A transistor's gate swing is the gate voltage needed to change its density of mobile electrons tenfold, so a small swing means sharp switching. The curves below come from an equilibrium model of a thin silicon film, with the mobile density held at $10^8$ cm⁻². In C, no electron states lie below the band edge. In A and B, the same tail of states extends below it, thinning out exponentially with a width of 4 meV. Tail electrons can move in A; in B they are stuck, and only electrons in the band count as mobile.

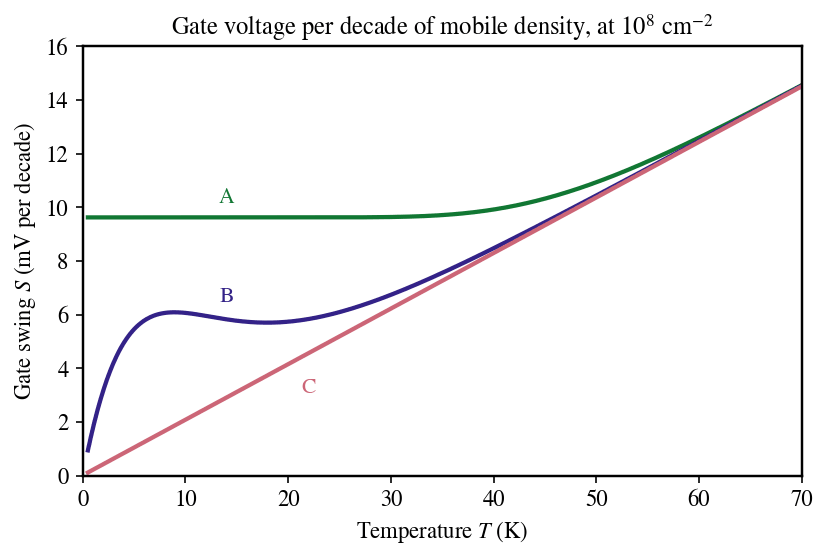

**Ileana:** A and B tell the same story at two heights. Cool the film and the swing first follows the temperature, then stops. Once it stops, heat no longer sets how sharply the mobile density responds. Some fixed energy width has taken over.

**Tadesse:** For A, I agree. For B, I don't. I'd say its mobile electrons are thermal over the whole plot.

**Ileana:** With a swing that hardly changes between 8 and 22 K? Let me put a number on the width. A fixed width $w$ gives a swing of $\ln 10 \times 1.04\,w/e$, where 1.04 is the gate voltage needed per volt of shift in the film. That's 2.4 mV per decade for each meV. Divide the height of A's flat part by 2.4 and you get the tail width back. B levels off near 6, so its width is about 2.5 meV.

**Tadesse:** Then follow B to its left end. What happens to your 2.5 meV?

**Ileana:** The curve goes over the hump and drops. At the coldest point it's down to about 1 mV per decade.

**Tadesse:** Which leaves room for 0.4 meV at most. A fixed width would have held the curve up, as it does for A. B is heading for the origin, just like C.

**Ileana:** All right, that rules out a fixed width. The level stretch isn't a floor. But if the electrons are thermal, why doesn't B simply lie on C?

**Tadesse:** Because the gate has a second job. To get more electrons into the band, you have to bring the Fermi level closer to the band edge. That also fills tail states. The electrons in them don't move, but their charge still has to be paid for in gate voltage. So B is the thermal swing times a penalty, and you can read the penalty off the plot by dividing B by C at the same temperature.

**Ileana:** At 20 K I read 5.7 over 4.2, so about 1.4. At 10 K it's 6.1 over 2.1, about 2.9.

**Tadesse:** So halving the temperature halves the thermal part and roughly doubles the penalty.

**Ileana:** And the product barely moves. The level stretch is two opposing changes that nearly cancel. But why should the penalty grow in the cold? The tail is the same at every temperature.

**Tadesse:** The tail is, but the Fermi level isn't. We're holding the mobile density fixed. Colder electrons are less easily lifted into the band, so the Fermi level has to sit closer to the edge to keep the same number there. In this model it's about 14 meV below the edge at 20 K and only 6 meV below at 10 K. The tail is much denser there, so each further step of the Fermi level traps more charge.

**Ileana:** Then the cancellation needn't be exact. Between the dip and the hump, the penalty must be winning. Read that piece from right to left and the swing goes *up* as the film gets colder. Cooling makes the switch blunter, even though the electrons' thermal spread is shrinking all the while.

**Tadesse:** Yes. And to the left of the hump, temperature wins again. Try your division at 5 K.

**Ileana:** The penalty has grown again, but by less than a factor of two.

**Tadesse:** It's running out of room. The tail is densest at the band edge, where it matches the band's own density of states. Even there, the trapped charge adds at most 8.8 to your 1.04. The total can't exceed 9.9, so the penalty can't exceed about 9.5. Temperature has no such limit on the way down, so the swing has to fall in the end.

**Ileana:** I've always taken a swing that stops falling on cooling as a sign that the moving electrons have stopped being thermal. In B it stops falling, and even rises, because of electrons that don't move at all.

**Tadesse:** So a level stretch by itself doesn't tell you which electrons carry the current. If you measured only from 8 to 22 K and didn't know the tail width beforehand, you could easily take B for a mobile tail with a smaller width.

**Ileana:** And going colder would separate them: a mobile tail holds its level, a stuck one lets the swing drop.

**Tadesse:** In a device with a long gate, yes. These curves count electrons, not current. With a 28 nm gate near 4 K, the estimated tunnelling from source to drain already exceeds the thermal current in case B, and that would hide the drop. I'd choose a long gate, and I'd start measuring where B has its hump and go down from there.